\section{Depletion with gas expansion: limits and scaling}

\subsection{Model and dimensionless groups}

Consider a hot-wall batch tube in steady, isothermal, isobaric plug flow of an ideal gas. Axial diffusion is omitted, and the concentration $c$ is uniform over each cross-section. The precursor is consumed at the surface at the rate $kc$ per unit area, with constant $k$. Each mole consumed changes the amount of gas by $b$ moles, counted positive for a net gain.

Let $F$ be the total inlet molar flow, $y_0$ the inlet precursor mole fraction, $X$ the conversion and $A$ the deposition area passed by the gas. The precursor flow is $Fy_0(1-X)$ and the total flow is $F(1+\varepsilon X)$, with $\varepsilon=by_0$. At fixed temperature $T$ and pressure $p$ the volume flow is $Q=Q_0(1+\varepsilon X)$, where $Q_0=FRT/p$. Hence
\begin{equation}
\frac{c}{c_0}=\frac{1-X}{1+\varepsilon X}.
\end{equation}

The dimensions of $k$, $A$ and $Q_0$ allow one independent group,
\begin{equation}
\mathrm{Da}=\frac{kA}{Q_0}=\frac{kAp}{FRT}.
\end{equation}
The precursor balance $Fy_0\,dX=kc\,dA$ then becomes
\begin{equation}
\frac{dX}{d\mathrm{Da}}=\frac{1-X}{1+\varepsilon X},\qquad X(0)=0,
\end{equation}
and integration gives the depletion law
\begin{equation}
-(1+\varepsilon)\ln(1-X)-\varepsilon X=\mathrm{Da}.
\end{equation}
Thus $b$ and $y_0$ enter through their product alone. At fixed $k$ and $T$, doubling $A$ or $p$ has the same effect on $X$ as halving $F$. Below, $\varepsilon>-1$ unless the limit $\varepsilon\to-1$ is taken.

\subsection{Small and large Da}

At the inlet $dX/d\mathrm{Da}=1$ and $d^2X/d\mathrm{Da}^2=-(1+\varepsilon)$, so
\begin{equation}
X=\mathrm{Da}-\tfrac12(1+\varepsilon)\mathrm{Da}^2+O(\mathrm{Da}^3).
\end{equation}
The two displayed terms are equal in magnitude at $\mathrm{Da}=2/(1+\varepsilon)$.

For large Da, write $u=1-X$ and $\kappa=\varepsilon/(1+\varepsilon)$. The law becomes
\begin{equation}
u\,\exp(-\kappa u)=v,\qquad v=\exp\!\left(-\frac{\mathrm{Da}+\varepsilon}{1+\varepsilon}\right).
\end{equation}
Iteration about $u=v$ gives
\begin{equation}
1-X=v+\kappa v^2+O(v^3).
\end{equation}
Expansion therefore stretches the decay scale in Da from 1 to $1+\varepsilon$.

\subsection{Small expansion}

Put $u=\exp(-\mathrm{Da})(1+\varepsilon u_1)$ into the law. The terms of first order in $\varepsilon$ give $u_1=\mathrm{Da}-1+\exp(-\mathrm{Da})$, so at fixed Da
\begin{equation}
1-X=\exp(-\mathrm{Da})\left[1+\varepsilon\left(\mathrm{Da}-1+\exp(-\mathrm{Da})\right)\right]+O(\varepsilon^2).
\end{equation}
For $\varepsilon>0$ the faster gas leaves more precursor unreacted. The local growth rate, proportional to $c$, also contains the dilution factor $1/(1+\varepsilon X)$:
\begin{equation}
\frac{c}{c_0}=\exp(-\mathrm{Da})\left[1+\varepsilon g(\mathrm{Da})\right]+O(\varepsilon^2),\quad g=\mathrm{Da}-2+2\exp(-\mathrm{Da}).
\end{equation}
The function $g$ is convex, with $g(0)=0$ and $g'(0)=-1$, and it grows without bound. It has one positive zero, $\mathrm{Da}_c=$ 1.594. To first order, positive expansion lowers the outlet growth rate below this value, where dilution dominates, and raises it above, where the reduced depletion dominates.

The relative change of the outlet growth rate from its constant-flow value, divided by $\varepsilon$, is plotted against Da from the full depletion law at fixed $\varepsilon=$ 0.1 and 0.5, together with the first-order result $g$. Each curve dips below zero and then rises above it. The curve for the smaller $\varepsilon$ lies closer to $g$, while the larger $\varepsilon$ gives a shallower dip and moves the sign change to a Da somewhat above $\mathrm{Da}_c$.

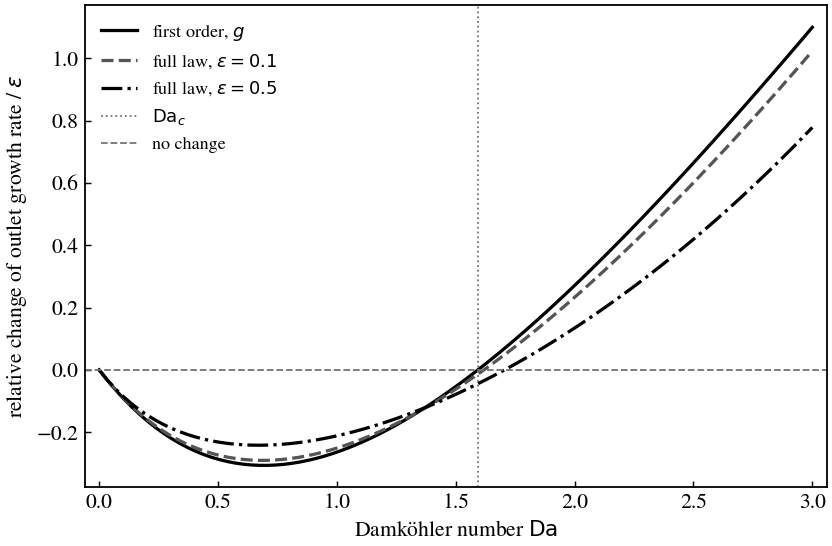

The expansion in $\varepsilon$ is not uniform in Da. For large Da, the ratio of unreacted precursor to its constant-flow value tends to $\exp[\varepsilon(\mathrm{Da}-1)/(1+\varepsilon)]$. Its exponent reaches 1 at
\begin{equation}
\mathrm{Da}_*=2+\frac1\varepsilon\qquad(\varepsilon>0).
\end{equation}

\subsection{Large expansion and strong contraction}

Since $y_0\le1$, large $\varepsilon$ requires large $b$. Hold $s=\mathrm{Da}/\varepsilon$ fixed and let $X_0$ solve $-\ln(1-X_0)-X_0=s$. The next order in $1/\varepsilon$ gives
\begin{equation}
X=X_0+\frac{(1-X_0)\ln(1-X_0)}{\varepsilon X_0}+O(\varepsilon^{-2}).
\end{equation}
For small $s$, $X_0\simeq\sqrt{2s}$. This square-root law meets the inlet law $X=\mathrm{Da}$ at $\mathrm{Da}=2/\varepsilon$ and reaches $X=1$ at $\mathrm{Da}=\varepsilon/2$, the scale at which the exponential tail takes over.

In the opposite limit set $\delta=1+\varepsilon\to0^+$. For fixed $\mathrm{Da}<1$,
\begin{equation}
X=\mathrm{Da}+\delta\left[\mathrm{Da}+\ln(1-\mathrm{Da})\right]+O(\delta^2).
\end{equation}
At $\delta=0$ the shrinking flow keeps $c$ constant, and the precursor is exhausted at $\mathrm{Da}=1$. For small $\delta$ the correction becomes comparable with $1-\mathrm{Da}$ when $1-\mathrm{Da}$ is of order $\delta\ln(1/\delta)$.

\subsection{Dilute silane in nitrogen}

For 5 percent silane in inert nitrogen, the reaction $\mathrm{SiH_4}\to\mathrm{Si}+2\mathrm{H_2}$ has $b=1$, so $\varepsilon=$ 0.050. The model reactor has assumed values $T=$ 900 K, $p=$ 50 Pa, $F=$ 0.00075 mol/s, $A=$ 7 m$^2$ and $k=$ 0.01 m/s. They give $\mathrm{Da}=$ 0.6236 and the following outlet values.

\begin{center}
\begin{tabular}{lcc}
Model & $X$ & $c/c_0$\\
\hline
Constant flow, $\varepsilon=0$ & 0.4640 & 0.5360\\
First order in $\varepsilon$ & 0.4597 & 0.5278\\
Full depletion law & 0.4598 & 0.5281
\end{tabular}
\end{center}

The total molar flow rises by a fraction 0.0230. Since $\mathrm{Da}<\mathrm{Da}_c$, dilution lowers the outlet growth rate. At fixed $F$, $T$, $A$ and $k$, the first-order effect on that rate changes sign at $p=$ 128 Pa. The tail crossover lies at $\mathrm{Da}_*=$ 22.0.

A bound holds at every conversion $0<X<1$. Relative to constant flow, the area needed for a given $X$ increases by the fraction
\begin{equation}
\frac{\Delta A}{A_{\varepsilon=0}}=\varepsilon\left[1-\frac{X}{-\ln(1-X)}\right].
\end{equation}
Because $-\ln(1-X)>X$, this fraction lies between 0 and $\varepsilon$ for $\varepsilon>0$. At $X=$ 0.99 it is 0.0393. The required area thus stays within 5 percent of its constant-flow value, even where the relative error in the unreacted precursor is large.